HARDNESS AND THE TRANSFERABILITY OF A LEAD CORE POTENTIAL

An effective core potential for Pb replaces the core electrons by an operator acting on the valence shell. Five problems show how its error in a configuration energy follows from the second derivatives of the energy with respect to occupation. Cover each solution until you have written down your prediction.

Conventions. Orbital i has a normalised function u_i and occupation n_i, which may be fractional. The energy is

E = Σ_i n_i ⟨u_i|h|u_i⟩ + W[ρ], with ρ = Σ_i n_i |u_i|².

Here h holds the kinetic energy and the external or core potential, including spin–orbit terms, and W is a smooth functional of the density. With w = δW/δρ, stationary orbitals obey (h + w)u_i = ε_i u_i. E(n) is the stationary energy at occupations n, assumed smooth along every path used. In the all-electron reference the core orbitals also relax, at fixed core occupations.

PROBLEM 1. What is the slope of E(n)?

Changing n_i changes all the orbitals. Predict whether their relaxation enters ∂E/∂n_i.

Solution. The explicit dependence on n_i gives ⟨u_i|h + w|u_i⟩ = ε_i. The relaxation of the orbitals adds

Σ_k n_k [⟨∂u_k/∂n_i|h + w|u_k⟩ + c.c.] = Σ_k n_k ε_k ∂⟨u_k|u_k⟩/∂n_i = 0,

because every orbital stays normalised. Hence

∂E/∂n_i = ε_i,

which is Janak's theorem. Relaxation drops out of the slope.

PROBLEM 2. What is the curvature, and does relaxation enter now?

Define the hardness matrix η_ij = ∂²E/∂n_i∂n_j. Expand E to second order, then find η for a one-orbital model atom in Hartree atomic units. Its orbital is u(r) ∝ r exp(−q²r²/2), its nuclear charge is Z, and W is the Hartree repulsion. Predict the sign of the relaxation part.

Solution. By Problem 1, η_ij = ∂ε_i/∂n_j = ∂ε_j/∂n_i, and

E(n + dn) − E(n) = Σ_i ε_i dn_i + ½ Σ_ij η_ij dn_i dn_j + third order.

For the model atom the kinetic energy per electron is 3q²/4, the nuclear attraction is −2Zq/√π, and the repulsion integral is q√(2/π). So

E(n, q) = n(3q²/4 − 2Zq/√π) + n²q/√(2π).

Let σ = Z − n/(2√2), taken positive. Setting ∂E/∂q = 0 gives q = 4σ/(3√π), and therefore

E(n) = −4nσ²/(3π).

Two derivatives with respect to n, using dσ/dn = −1/(2√2), give

η = 4√2 σ/(3π) − n/(3π).

The first term is the repulsion integral at the stationary q, the hardness of a frozen orbital. The second is the relaxation, and it is negative: as n grows the orbital expands, which weakens the repulsion.

PROBLEM 3. A potential reproduces the reference eigenvalues. What error remains?

Let "ps" mark the potential and "ae" the all-electron reference. At the reference occupations n⁰ all valence ε_i agree. Define the error of a configuration change as

D(dn) = [E_ps(n⁰ + dn) − E_ps(n⁰)] − [E_ae(n⁰ + dn) − E_ae(n⁰)].

Predict the lowest power of dn in D.

Solution. Constants cancel in the differences, and the linear terms cancel because the eigenvalues match. With Δη = η_ps − η_ae, Taylor's theorem with integral remainder gives

D(dn) = ∫₀¹ (1 − t) Σ_ij Δη_ij(n⁰ + t dn) dn_i dn_j dt.

If Δη is constant along the path, the integral of (1 − t) is ½, and

D(dn) = ½ Σ_ij Δη_ij dn_i dn_j.

Otherwise ½Δη(n⁰) is the leading coefficient and third-order terms follow.

Check it on the model atom. Let the reference have charge Z. Let the imitation have charge Z + δ plus a constant potential that restores the eigenvalue at n⁰. Problem 2 gives Δη = 4√2 δ/(3π), independent of n. Direct subtraction of the two energy curves gives D = 2√2 δ dn²/(3π), which is ½Δη dn².

PROBLEM 4. How can a fit to energies change the hardness?

Add to the core potential a term A exp(−ar²)P_lj, where P_lj projects onto angular momenta l and j. Find dE/dA at fixed n. Then predict what happens to η if the orbitals do not respond to occupation.

Solution. The orbitals are stationary, so the explicit dependence on A gives the whole derivative:

dE/dA = Σ_i n_i g_i = G(n), with g_i = ⟨u_i|exp(−ar²)P_lj|u_i⟩.

An energy-consistent fit minimises S = Σ_I w_I D_I² over configurations I with weights w_I. Its gradient is

dS/dA = 2 Σ_I w_I D_I [G(n_I) − G(n⁰)].

To see what this gradient can reach, exchange the order of the derivatives:

∂ε_i/∂A = ∂G/∂n_i,
∂η_ij/∂A = ∂²G/∂n_i∂n_j = ∂g_i/∂n_j + ∂g_j/∂n_i + Σ_k n_k ∂²g_k/∂n_i∂n_j.

If the g_i do not depend on n, the second line vanishes. The parameter then shifts eigenvalues and leaves the hardness unchanged. A fit acts on η through the change of orbital shape with occupation.

In the model atom g = [q²/(q² + a)]^(3/2). For assumed values Z = 4, n = 2 and a = 1 bohr⁻², the response at A = 0 is ∂η/∂A = −0.0898, a pure number. Its negative sign means that a weak repulsive term softens this atom.

PROBLEM 5. Apply the result to Pb → Pb²⁺ and Pb → Pb⁴⁺.

Take the reference 6s² 6p₁/₂² and write s and p for these two channels. The ions are 6s² and the empty valence shell. Use a model with constant hardness and these assumed parameters:

ε_s = −12 eV, ε_p = −4 eV
η_ss = 9 eV, η_sp = 7.5 eV, η_pp = 7 eV (reference)
Δη_ss = 0.2 eV, Δη_sp = 0.1 eV, Δη_pp = 0.1 eV

The potential matches both eigenvalues. Removing twice as many electrons suggests a certain growth of the error. Predict the factor before calculating.

Solution. In the order (s, p), dn is (0, −2) for Pb²⁺ and (−2, −2) for Pb⁴⁺. The reference ionisation energies are

I(Pb²⁺) = −2ε_p + 2η_pp = 22 eV,
I(Pb⁴⁺) = −2ε_s − 2ε_p + 2η_ss + 4η_sp + 2η_pp = 94 eV.

The errors of the potential are

D(Pb²⁺) = 2Δη_pp = 0.200 eV,
D(Pb⁴⁺) = 2Δη_ss + 4Δη_sp + 2Δη_pp = 1 eV.

Their ratio is 5. A common value of all three Δη would give 4, the square of the electron ratio. The larger s-channel mismatch assumed here raises it. These energies belong to the model.

Now refit the potential so that both ion energies are reproduced, while the two eigenvalues stay matched and Δη stays constant. Is the hardness then correct? Predict first.

The two conditions are

D(Pb²⁺) = 0, so Δη_pp = 0,
D(Pb⁴⁺) = 0, so Δη_ss = −2Δη_sp.

Three unknowns meet two equations, so one error can hide. Test it on Pb⁺ in the configuration 6s¹ 6p₁/₂², where dn = (−1, 0):

D(Pb⁺, 6s¹ 6p₁/₂²) = ½Δη_ss = −Δη_sp.

With an assumed leftover Δη_sp = 0.05 eV this configuration errs by −0.0500 eV, although both closed-shell ions are reproduced.

With 6p₁/₂ empty, the error vanishes at both fitted ions, Pb²⁺ on the left and Pb⁴⁺ on the right, but not between them; with 6p₁/₂² kept, it becomes steadily more negative as 6s is emptied. The curves show D of the refitted potential against the number of electrons removed from 6s, with Δη_sp = 0.05 eV, Δη_ss = −2Δη_sp and Δη_pp = 0 held fixed.

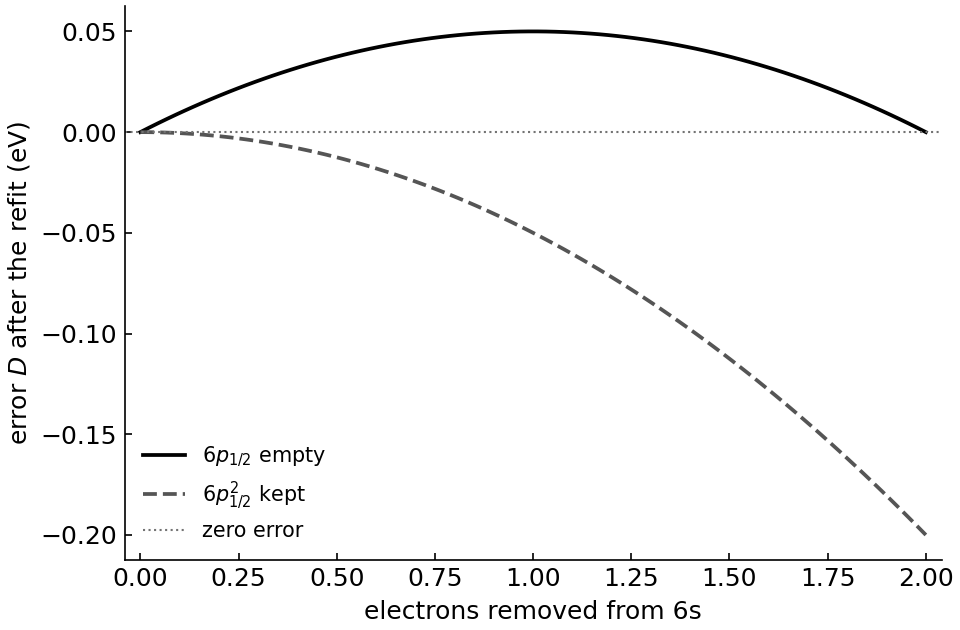

Adding this s-hole configuration to the fit closes the gap. If its error also vanishes, Δη_ss = 0, and the Pb⁴⁺ condition then gives Δη_sp = 0. Under the stated premises, matched eigenvalues and these three configuration energies determine the full hardness matrix of the two channels, and D vanishes for every change of their occupations.